\section*{Problem: electron offset of a coherent Si well}

A silicon well is grown coherently along $[001]$ on a thick, relaxed $\mathrm{Si}_{0.5}\mathrm{Ge}_{0.5}$ layer, which also serves as the barrier. Two of the six conduction valleys of the well, called $\Delta_2$, lie along the growth axis $z$. The other four, called $\Delta_4$, lie along $x$ and $y$. The temperature is 300 K.

\textbf{Conventions.} Strain is positive for extension and is referred to the unstrained lattice of the well. The mean valence energy $E_v$ is the average over the threefold $p$-like valence multiplet at $\Gamma$, both spins included, of the \emph{unstrained} solid. The gap $G$ runs from the unstrained valence top to the $\Delta$ minimum. Subscripts $w$ and $b$ denote well and barrier. The electron offset is
\begin{equation}
\Delta E_c=E_{c,b}-E_{c,w}^{\Delta_2},
\end{equation}
so a positive value confines electrons in the well.

\textbf{Data.} Entries marked ``assumed'' define a model heterostructure, and the results that use them belong to this model. The elastic constants, compiled without a stated temperature, are applied at 300 K.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Status \\
\hline
Si gap $G_w$ & 1.12 eV & compiled, Wing 2021 (300 K) \\
Si spin-orbit gap $D_w$ & 0.044 eV & compiled, Ioffe Institute (300 K) \\
Si $C_{11}$ & 165.64 GPa & compiled, Oses 2018 \\
Si $C_{12}$ & 63.94 GPa & compiled, Oses 2018 \\
Well lattice constant $a_w$ & 0.543 nm & assumed \\
Barrier lattice constant $a_b$ & 0.554 nm & assumed \\
Well potential $\Xi_d$ & 1.1 eV & assumed \\
Well potential $\Xi_u$ & 9 eV & assumed \\
Well mean valence energy $E_{v,w}$ & 0 eV & energy zero \\
Barrier mean valence energy $E_{v,b}$ & 0.34 eV & assumed \\
Barrier gap $G_b$ & 0.95 eV & assumed \\
Barrier spin-orbit gap $D_b$ & 0.17 eV & assumed \\
Well valence potential $a_v$, part (e) & 2.5 eV & assumed \\
\hline
\end{tabular}
\end{center}

Take flat bands, linear elasticity and energy shifts of first order in strain. The lowest conduction minimum of the barrier is assumed to lie on the $\Delta$ lines. The edges are bulk band edges, without the confinement energy of the well.

\begin{enumerate}
\item[(a)] Find the in-plane and perpendicular strains of the well.
\item[(b)] Derive the $\Delta_2$ and $\Delta_4$ conduction edges.
\item[(c)] Evaluate both edges and their splitting.
\item[(d)] Find the electron offset and check it with a closed formula.
\item[(e)] A second table quotes the mean valence energy of the \emph{strained} well. Rewrite the edge formula for it, and find the error made if the original formula is kept.
\item[(f)] Find how the offset responds to changes in $\Xi_d$ and $\Xi_u$.
\end{enumerate}

\section*{Solution}

Intermediate results are printed rounded but carried unrounded.

\subsection*{(a) Strain}

Coherence gives the well the in-plane lattice constant of the barrier:
\begin{equation}
\varepsilon_\parallel=\frac{a_b-a_w}{a_w}
=\frac{0.554\,\mathrm{nm}-0.543\,\mathrm{nm}}{0.543\,\mathrm{nm}}
=2.026\,\%.
\end{equation}
With $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$, $\varepsilon_{zz}=\varepsilon_\perp$ and no shear, the elastic energy density of the cubic layer is
\begin{equation}
u=\frac{C_{11}}{2}\left(2\varepsilon_\parallel^2+\varepsilon_\perp^2\right)
+C_{12}\left(\varepsilon_\parallel^2+2\varepsilon_\parallel\varepsilon_\perp\right).
\end{equation}
The layer is free to relax along $z$, so the normal stress vanishes:
\begin{equation}
\frac{\partial u}{\partial\varepsilon_\perp}
=C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel=0,
\qquad
\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel .
\end{equation}
Since $C_{11}>0$, this is the energy minimum. Numerically,
\begin{equation}
\varepsilon_\perp=-\frac{2\times 63.94\,\mathrm{GPa}}{165.64\,\mathrm{GPa}}\times 2.026\,\%
=-1.564\,\%.
\end{equation}
The well is stretched in the plane and compressed along the growth axis. Its relative volume change is
\begin{equation}
t=2\varepsilon_\parallel+\varepsilon_\perp=2.488\,\%.
\end{equation}

\subsection*{(b) Conduction edges}

\textbf{Unstrained edge.} Within the $p$-like valence multiplet the spin-orbit term is
\begin{equation}
H_{\mathrm{so}}=\frac{2D}{3\hbar^2}\,\mathbf L\cdot\mathbf S .
\end{equation}
For $L=1$ and $S=1/2$, the product $\mathbf L\cdot\mathbf S$ equals $\hbar^2/2$ in the four states with $J=3/2$ and $-\hbar^2$ in the two states with $J=1/2$. The energies are therefore $D/3$ and $-2D/3$. They differ by $D$, and their weighted mean is zero. The valence top thus lies $D/3$ above $E_v$, and the unstrained conduction edge is
\begin{equation}
E_c^{0}=E_v+\frac{D}{3}+G .
\end{equation}

\textbf{Shift of one valley.} To first order, the energy of the valley along $z$ changes by
\begin{equation}
\delta E_z=\sum_{ij}K_{ij}\varepsilon_{ij},\qquad K_{ij}=K_{ji}.
\end{equation}
The minimum may also move in wave vector. The energy is stationary there, so this motion contributes in second order.

The diamond lattice has a fourfold screw operation about $z$, which maps this valley onto itself. Its quarter turn exchanges $\varepsilon_{xx}$ with $\varepsilon_{yy}$ and reverses $\varepsilon_{xy}$. Two quarter turns reverse $\varepsilon_{xz}$ and $\varepsilon_{yz}$. Invariance of $\delta E_z$ then requires $K_{xx}=K_{yy}$ and removes all shear terms. With $\Xi_d=K_{xx}$ and $\Xi_u=K_{zz}-K_{xx}$,
\begin{equation}
\delta E_z=\Xi_d\left(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz}\right)+\Xi_u\varepsilon_{zz}.
\end{equation}
Cubic symmetry gives the valleys along $x$ and $y$ the same form, with $\varepsilon_{xx}$ or $\varepsilon_{yy}$ in the last term.

\textbf{Separation into mean and splitting.} For the strain of part (a),
\begin{equation}
\varepsilon_\perp=\frac{t}{3}+\frac{2}{3}(\varepsilon_\perp-\varepsilon_\parallel),
\qquad
\varepsilon_\parallel=\frac{t}{3}-\frac{1}{3}(\varepsilon_\perp-\varepsilon_\parallel).
\end{equation}
Inserting these identities into the valley shifts and adding $E_c^0$ gives
\begin{align}
E_c^{\Delta_2}&=E_v+\frac D3+G+\left(\Xi_d+\frac{\Xi_u}{3}\right)t
+\frac23\Xi_u(\varepsilon_\perp-\varepsilon_\parallel),\\
E_c^{\Delta_4}&=E_v+\frac D3+G+\left(\Xi_d+\frac{\Xi_u}{3}\right)t
-\frac13\Xi_u(\varepsilon_\perp-\varepsilon_\parallel).
\end{align}
The last terms cancel in the average over two $\Delta_2$ and four $\Delta_4$ valleys. The term in $t$ is therefore the shift of the valley average.

\subsection*{(c) Edges of the well}

The contributions are
\begin{align}
\frac{D_w}{3}&=\frac{0.044\,\mathrm{eV}}{3}=0.0147\,\mathrm{eV},\\
\left(\Xi_d+\frac{\Xi_u}{3}\right)t
&=\left(1.1\,\mathrm{eV}+\frac{9\,\mathrm{eV}}{3}\right)\times 2.488\,\%
=0.1020\,\mathrm{eV},\\
\frac23\Xi_u(\varepsilon_\perp-\varepsilon_\parallel)
&=-\frac23\times 9\,\mathrm{eV}\times 3.590\,\%
=-0.2154\,\mathrm{eV}.
\end{align}
The $\Delta_2$ edge follows as
\begin{align}
E_{c,w}^{\Delta_2}
&=\left(0+0.0147+1.12+0.1020-0.2154\right)\mathrm{eV}\notag\\
&=1.0213\,\mathrm{eV}.
\end{align}
For $\Delta_4$ the last term is replaced by minus one half of itself:
\begin{equation}
E_{c,w}^{\Delta_4}=1.3444\,\mathrm{eV}.
\end{equation}
The splitting is
\begin{equation}
E_{c,w}^{\Delta_4}-E_{c,w}^{\Delta_2}
=\Xi_u(\varepsilon_\parallel-\varepsilon_\perp)
=323\,\mathrm{meV}.
\end{equation}
It is positive, so $\Delta_2$ forms the conduction edge of the well.

The conduction edge energy of the well, measured from $E_{v,w}$, is plotted against the in-plane strain for the $\Delta_2$ and $\Delta_4$ valleys and for their average, with $\Xi_d=1.1\,\mathrm{eV}$, $\Xi_u=9\,\mathrm{eV}$, the elastic constants and the unstrained energies held fixed. The two edges cross at zero strain, so $\Delta_2$ is lowest under in-plane tension and $\Delta_4$ under in-plane compression. At the strain of this well, marked by the vertical line, the average has risen, but the splitting takes $\Delta_2$ below its unstrained energy.

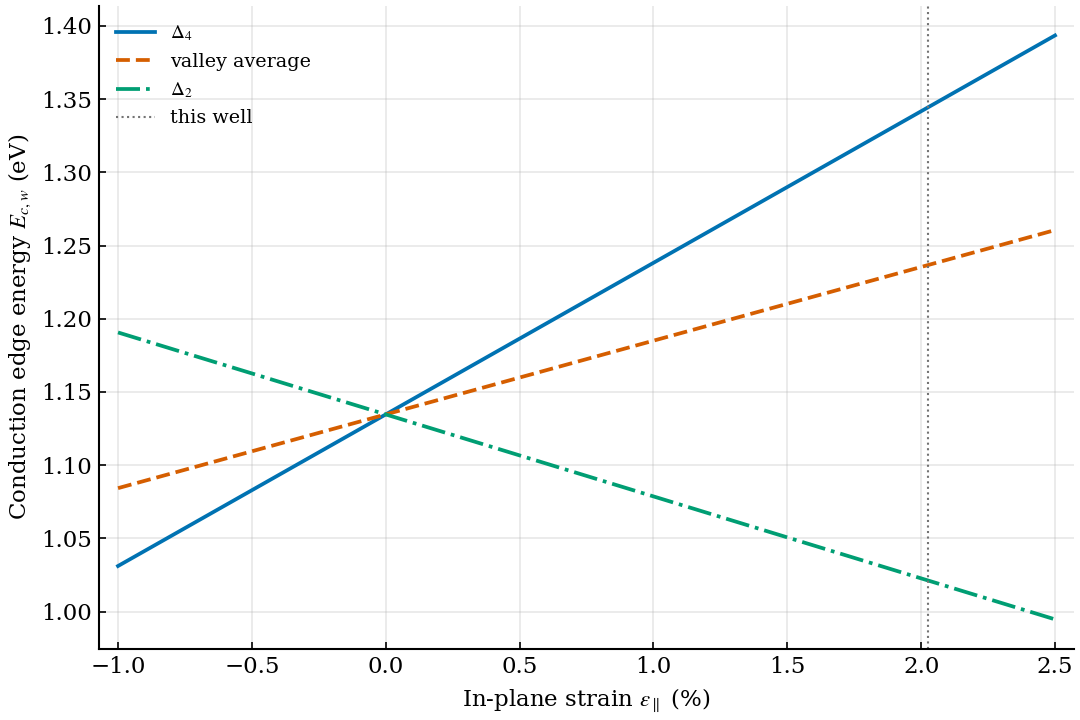

\subsection*{(d) Electron offset}

The barrier is relaxed, so its strain terms vanish and its six valleys share the edge
\begin{align}
E_{c,b}&=E_{v,b}+\frac{D_b}{3}+G_b\notag\\
&=0.34\,\mathrm{eV}+\frac{0.17\,\mathrm{eV}}{3}+0.95\,\mathrm{eV}
=1.3467\,\mathrm{eV}.
\end{align}
Subtracting the well edge gives
\begin{equation}
\boxed{\Delta E_c=1.3467\,\mathrm{eV}-1.0213\,\mathrm{eV}
=325\,\mathrm{meV}}
\end{equation}
The positive sign means that the model well confines $\Delta_2$ electrons.

\textbf{Check.} Let $\rho=C_{12}/C_{11}=0.3860$. Substituting $\varepsilon_\perp=-2\rho\varepsilon_\parallel$ into $\Xi_d t+\Xi_u\varepsilon_\perp$ yields the total strain shift of $\Delta_2$:
\begin{equation}
\delta E^{\Delta_2}=2\varepsilon_\parallel\left[(1-\rho)\Xi_d-\rho\,\Xi_u\right]
=-0.1134\,\mathrm{eV}.
\end{equation}
The offset becomes
\begin{equation}
\Delta E_c=(E_{v,b}-E_{v,w})+\frac{D_b-D_w}{3}+(G_b-G_w)
-2\varepsilon_\parallel\left[(1-\rho)\Xi_d-\rho\,\Xi_u\right].
\end{equation}
The unstrained terms sum to 0.2120 eV. Removing the negative strain shift adds 0.1134 eV, which reproduces $\Delta E_c=325\,\mathrm{meV}$.

\subsection*{(e) Mean valence energy of the strained layer}

The mean over the complete valence multiplet is a scalar under the cubic point group. Its first-order shift is therefore proportional to the trace of the strain:
\begin{equation}
E_{v,w}^{\mathrm{str}}=E_{v,w}+a_v t
=0\,\mathrm{eV}+2.5\,\mathrm{eV}\times 2.488\,\%
=0.0622\,\mathrm{eV}.
\end{equation}
Eliminating $E_{v,w}$ from the $\Delta_2$ formula gives
\begin{equation}
E_{c,w}^{\Delta_2}=E_{v,w}^{\mathrm{str}}+\frac{D_w}{3}+G_w
+\left(\Xi_d+\frac{\Xi_u}{3}-a_v\right)t
+\frac23\Xi_u(\varepsilon_\perp-\varepsilon_\parallel).
\end{equation}
This is the same edge, 1.0213 eV. If $E_{v,w}^{\mathrm{str}}$ is inserted into the formula of part (b), the valence shift $a_v t$ is added without being compensated. The well edge then comes out too high by 62.2 meV, and the offset falls to the incorrect value 263 meV.

\subsection*{(f) Response to the deformation potentials}

At fixed strain and fixed unstrained energies, the closed formula of part (d) gives
\begin{align}
\frac{\partial\Delta E_c}{\partial\Xi_u}&=2\rho\,\varepsilon_\parallel
=15.6\,\mathrm{meV/eV},\\
\frac{\partial\Delta E_c}{\partial\Xi_d}&=-2(1-\rho)\,\varepsilon_\parallel
=-24.9\,\mathrm{meV/eV}.
\end{align}
A larger $\Xi_u$ deepens the well, because the valley axis is compressed. A larger $\Xi_d$ makes it shallower, because the volume expands. The offset is linear in both potentials, so these coefficients also apply to finite changes within the model.